\section*{How do optical phonons give a drift velocity that no longer depends on the field?}

I am estimating the heat released in a short silicon channel and need the saturated drift velocity. My model has electrons of mass $m$ that emit and absorb one optical phonon, of energy near 63 meV. If I fix the scattering rate, momentum balance makes the velocity proportional to the field $F$, while energy balance makes it proportional to $1/F$. How do the two combine into a velocity without $F$ in it? What does the model give for silicon at 300 K, and how far does self-heating pull the value down?

\section*{Answer}

The scattering rate is not fixed: it rises with the electron energy, and the electrons heat up until both balances hold. Eliminating the rate between the two balances gives
\begin{equation}
v_{\rm sat}=\sqrt{\frac{\hbar\omega_0}{m}\tanh\frac{\hbar\omega_0}{2k_BT_L}} ,
\label{result}
\end{equation}
where $T_L$ is the lattice temperature. The six problems below build this up and then apply it to your channel.

Conventions: $e>0$ is the elementary charge, $F$ is the magnitude of a uniform field, and $x$ points along the force on an electron, so that the force is $+eF$. The band is parabolic and isotropic with mass $m$. The phonon energy $\hbar\omega_0$ is the same for all wavevectors, and this phonon is the sole source of scattering. I abbreviate
\begin{equation}
\theta=\frac{\hbar\omega_0}{2k_BT_L}.
\end{equation}

\subsection*{Problem 1: the phonon occupation}

The optical phonons are in equilibrium at $T_L$. Find the mean occupation $N$ of one mode, and write $2N+1$ as a hyperbolic function of $\theta$.

\textbf{Solution.} A mode holding $n$ phonons has the energy $n\hbar\omega_0$ above its ground state and hence the Boltzmann weight $e^{-2\theta n}$. The geometric series gives
\begin{equation}
Z=\sum_{n=0}^{\infty}e^{-2\theta n}=\frac{1}{1-e^{-2\theta}} .
\end{equation}
Differentiating $\ln Z$ with respect to $2\theta$ brings down a factor $-n$, so
\begin{equation}
N=-\frac{\partial\ln Z}{\partial(2\theta)}=\frac{1}{e^{2\theta}-1}.
\end{equation}
It follows that
\begin{equation}
2N+1=\frac{e^{2\theta}+1}{e^{2\theta}-1}=\coth\theta .
\label{coth}
\end{equation}

\subsection*{Problem 2: what the collisions remove}

The squared matrix element does not depend on the direction of the final velocity. The density of final states $g$ is taken as equal for emission and absorption. Find the two rates for an electron of energy $\varepsilon$, its mean rate of energy loss, and its mean rate of momentum loss.

\textbf{Solution.} By Fermi's golden rule, emission carries the factor $N+1$ and absorption the factor $N$. With a common constant $C$,
\begin{equation}
W_{\rm em}=C(N+1)\,g(\varepsilon-\hbar\omega_0),\qquad
W_{\rm abs}=CN\,g(\varepsilon+\hbar\omega_0).
\end{equation}
For a three-dimensional parabolic band $g\propto\sqrt{\varepsilon}$, so the ratios $g(\varepsilon\mp\hbar\omega_0)/g(\varepsilon)=\sqrt{1\mp\hbar\omega_0/\varepsilon}$ tend to 1 as $\varepsilon/\hbar\omega_0$ grows. In that limit, with $A=C\,g(\varepsilon)$,
\begin{equation}
W_{\rm em}=A(N+1),\qquad W_{\rm abs}=AN .
\end{equation}

Each emission removes $\hbar\omega_0$ and each absorption returns it. The mean energy loss rate is
\begin{equation}
\hbar\omega_0\,(W_{\rm em}-W_{\rm abs})=\hbar\omega_0A .
\label{eloss}
\end{equation}

For the momentum, let the electron enter a collision with velocity component $v_x$ and leave it with speed $u'$ at an angle $\chi$ to the $x$ axis. All directions are equally likely, so the mean momentum lost in one event is
\begin{equation}
\frac{m}{2}\int_{-1}^{1}\left(v_x-u'\cos\chi\right)d(\cos\chi)=m v_x .
\end{equation}
This holds for any $u'$, hence for emission and absorption alike. The momentum loss rate is $m v_xW$ with
\begin{equation}
W=W_{\rm em}+W_{\rm abs}=A(2N+1).
\label{wtot}
\end{equation}
Emission and absorption subtract in the energy loss but add in the momentum loss. The lattice temperature therefore enters the second and drops out of the first, at fixed $A$.

\subsection*{Problem 3: the two balances}

Describe the electrons by one drift velocity $v$ and one representative energy $\varepsilon$, at which $A$ is evaluated. Find the steady drift velocity, and show how the electrons adjust when $F$ changes.

\textbf{Solution.} In the steady state the force equals the momentum loss rate, and the power taken from the field equals the energy loss rate:
\begin{equation}
eF=m v A(2N+1),\qquad eFv=\hbar\omega_0A .
\label{balances}
\end{equation}
The second equation gives $A=eFv/\hbar\omega_0$. Put into the first, it gives
\begin{equation}
eF=\frac{m v^2}{\hbar\omega_0}\,eF\,(2N+1).
\end{equation}
The force cancels, and with \eqref{coth}
\begin{equation}
v^2=\frac{\hbar\omega_0}{m(2N+1)}=\frac{\hbar\omega_0}{m}\tanh\theta ,
\end{equation}
which is \eqref{result}.

This settles the conflict you found. With a prescribed $A$, the two equations in \eqref{balances} agree at one field alone. With $A$ free to follow the electron energy, they fix two unknowns, $v$ and $A$. For $g\propto\sqrt\varepsilon$ write $A=A_1\sqrt{\varepsilon/\hbar\omega_0}$, where $A_1$ is constant. Then
\begin{equation}
\frac{\varepsilon}{\hbar\omega_0}=\left(\frac{eFv}{\hbar\omega_0A_1}\right)^2
=\frac{(eF)^2\tanh\theta}{m\,\hbar\omega_0A_1^2}.
\end{equation}
Doubling the field doubles the collision rate and quadruples the representative energy, while the velocity stays put. The same growth of $\varepsilon$ brings the two densities of states together, as Problem 2 requires.

\subsection*{Problem 4: averaging over fast and slow electrons}

Problem 3 uses one rate for all electrons. Replace it by averages over a distribution whose isotropic part is Maxwellian with electron temperature $T_e$. Keep the isotropic part and the part proportional to $\cos\chi$, and keep equal densities of states for emission and absorption. How does the prefactor of the velocity change?

\textbf{Solution.} Let $u$ be the electron speed. Averages turn the balances into
\begin{equation}
eF=m\langle v_xW\rangle,\qquad
eF\langle v_x\rangle=\frac{\hbar\omega_0\langle W\rangle}{2N+1}.
\end{equation}
Define $\kappa=\langle v_xW\rangle/(\langle v_x\rangle\langle W\rangle)$. Eliminating $\langle W\rangle$ as before gives
\begin{equation}
\langle v_x\rangle^2=\frac{\hbar\omega_0}{\kappa m}\tanh\theta ,
\label{kappa}
\end{equation}
so Problem 3 is the case $\kappa=1$.

Since $g\propto\sqrt\varepsilon\propto u$, the rate is $W=u/\ell$ with a constant mean free path $\ell$. Write the distribution as $f_0(u)+f_1(u)\cos\chi$ with $f_0\propto e^{-mu^2/2k_BT_e}$. Randomising collisions scatter nothing back into the $\cos\chi$ part, so that part of the steady Boltzmann equation reads
\begin{equation}
\frac{eF}{m}\frac{df_0}{du}=-\frac{u}{\ell}f_1
\quad\Rightarrow\quad
f_1=a f_0,\qquad a=\frac{eF\ell}{k_BT_e}.
\end{equation}
The angular average of $\cos^2\chi$ is $1/3$. Hence
\begin{equation}
\langle v_x\rangle=\frac{a\langle u\rangle}{3},\qquad
\langle v_xW\rangle=\frac{a\langle u^2\rangle}{3\ell},\qquad
\langle W\rangle=\frac{\langle u\rangle}{\ell}.
\end{equation}
The Maxwellian moments are $\langle u\rangle=\sqrt{8k_BT_e/\pi m}$ and $\langle u^2\rangle=3k_BT_e/m$, so
\begin{equation}
\kappa=\frac{\langle u^2\rangle}{\langle u\rangle^2}=\frac{3\pi}{8}.
\end{equation}
The velocity is \eqref{result} multiplied by $\sqrt{8/3\pi}=$ 0.921. The dependence on $\hbar\omega_0$, $m$ and $T_L$ is unchanged.

The energy balance also fixes the electron temperature:
\begin{equation}
k_BT_e=\frac{(eF\ell)^2\coth\theta}{3\hbar\omega_0},\qquad
a=\frac{3\hbar\omega_0\tanh\theta}{eF\ell}.
\end{equation}
The distribution is nowhere negative if $a\le1$, that is, if $eF\ell\ge3\hbar\omega_0\tanh\theta$. This condition, together with $k_BT_e\gg\hbar\omega_0$ for the densities of states, places the result at high field.

\subsection*{Problem 5: the effect of a warmer lattice}

Find the cold and hot limits of \eqref{result} and the relative change of $v_{\rm sat}$ per unit of lattice temperature. Treat $m$ and $\omega_0$ as independent of temperature.

\textbf{Solution.} As $T_L\to0$, $\tanh\theta\to1$ and
\begin{equation}
v_{\rm sat}\to\sqrt{\hbar\omega_0/m}.
\end{equation}
Absorption has then died out, and the drift energy $mv^2/2$ is half a phonon energy. For $k_BT_L\gg\hbar\omega_0$, $\tanh\theta\to\theta$ and
\begin{equation}
v_{\rm sat}\to\frac{\hbar\omega_0}{\sqrt{2mk_BT_L}} .
\end{equation}

In between, take the logarithm of \eqref{result} and use $d\theta/dT_L=-\theta/T_L$:
\begin{equation}
\frac{d\ln v_{\rm sat}}{dT_L}
=\frac12\,\frac{1}{\sinh\theta\cosh\theta}\left(-\frac{\theta}{T_L}\right)
=-\frac{\theta}{T_L\sinh2\theta}\equiv-\beta .
\label{slope}
\end{equation}
Since $\beta>0$, heating the lattice lowers the velocity at every temperature. The cause is the growing $2N+1$: for a given net release of phonons, more collisions take place, and each one destroys drift momentum.

The velocity stays below both limits and passes smoothly from the cold one to the hot one as the lattice warms. It is plotted in units of $\sqrt{\hbar\omega_0/m}$ against $k_BT_L/\hbar\omega_0$, with $m$ and $\omega_0$ held fixed and both axes logarithmic. The vertical line marks your phonon energy of 63 meV at 300 K, which falls in the crossover between the limits.

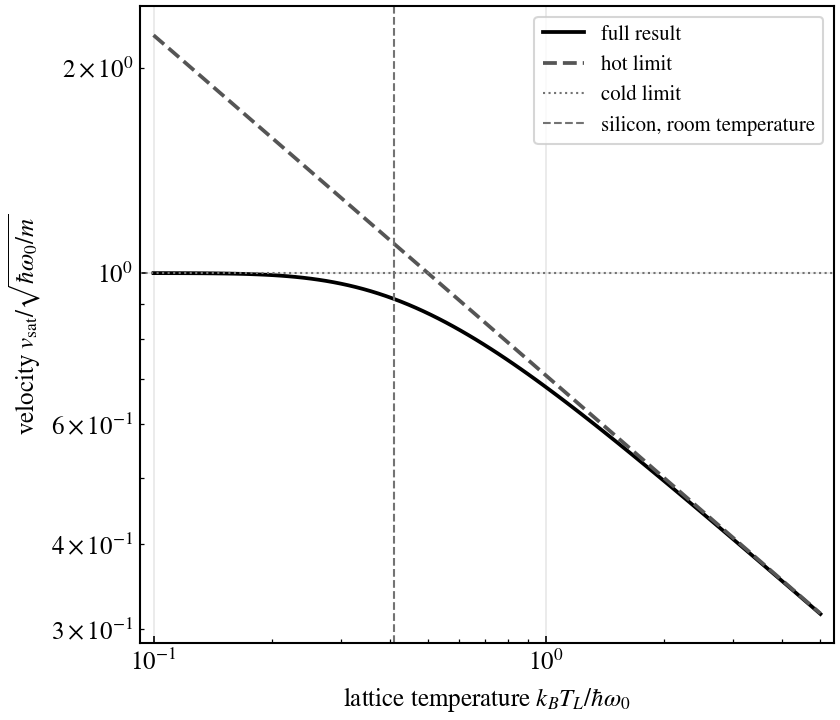

\subsection*{Problem 6: your silicon channel}

Take $\hbar\omega_0=$ 63 meV and an assumed isotropic mass of 0.3 $m_e$. The saturated section is 50 nm long and 1 µm wide, carries a voltage drop of 0.5 V, and sits on a base at $T_0=$ 300 K. Assume a sheet density $n_s$ of 0.05 electrons per nm$^2$ and a thermal resistance $R_{\rm th}$ of 100 K/mW from the section to the base. The field, the density and the lattice temperature are uniform, the high-field steady state holds along the whole section, and the phonons stay in equilibrium with the lattice. Find the velocity, the phonon release and the lattice temperature.

\textbf{Solution, velocity.} At $T_L=T_0$ the parameter is $\theta=$ 1.22 and the occupation is $N=$ 0.0958. Equation \eqref{result} gives
\begin{center}
\begin{tabular}{ll}
Case & Velocity (km/s)\\ \hline
$T_L\to0$ & 192\\
$T_L=$ 300 K & 176\\
$T_L=$ 400 K & 163\\
$T_L=$ 300 K, with $\kappa=3\pi/8$ & 162
\end{tabular}
\end{center}
These are values of the model, since they rest on the assumed mass. The compiled TO wavenumber of silicon, 517 cm$^{-1}$ (Ioffe Institute, 300 K), corresponds to 64.1 meV. Using it in place of your phonon energy gives 178 km/s at 300 K. I continue with your phonon energy and $\kappa=1$.

\textbf{Solution, phonon release.} The field is $F=$ 10 V/µm. By \eqref{balances}, an electron releases a net $A$ phonons per unit time while drifting at $v$, so it drifts the distance
\begin{equation}
\frac{v}{A}=\frac{\hbar\omega_0}{eF}
\end{equation}
per net phonon. Here this distance is 6.30 nm, and one passage through the section releases a net 7.94 phonons. With the lattice at $T_0$, the net rate $A$ is 27.9 per picosecond, against a total collision rate $A(2N+1)$ of 33.3 per picosecond.

The section, of length $L$ and width $w$, holds $n_swL$ electrons. Its heating power is therefore
\begin{equation}
P=n_swL\,\hbar\omega_0A=n_swL\,eFv=IV_s,\qquad I=en_swv ,
\end{equation}
where $V_s=FL$ is the voltage drop. With the velocity at $T_0$, the current is 1.41 mA and the power 0.705 mW.

\textbf{Solution, lattice temperature.} The power warms the lattice, and the warmer lattice lowers the velocity and with it the power. At fixed $n_s$ and $V_s$ the steady temperature satisfies
\begin{equation}
T_L=T_0+R_{\rm th}\,e n_s w V_s\,v_{\rm sat}(T_L).
\label{self}
\end{equation}
The left side rises with $T_L$ and the right side falls by \eqref{slope}, so there is one solution. To first order in the temperature rise,
\begin{equation}
T_L-T_0\simeq\frac{\Delta_0}{1+\beta\Delta_0},\qquad
\Delta_0=R_{\rm th}en_swV_s\,v_{\rm sat}(T_0),
\end{equation}
with $\beta$ taken at $T_0$. The model gives $\Delta_0=$ 70.5 K and a velocity loss of 0.0716 percent per kelvin, hence a first-order rise of 67.1 K. Solving \eqref{self} numerically gives a rise of 67.1 K and a lattice temperature of 367 K.

At that temperature the saturated velocity is 168 km/s, which is 4.85 percent below its value at the base temperature. The current and the power fall by the same fraction, to 1.34 mA and 0.671 mW.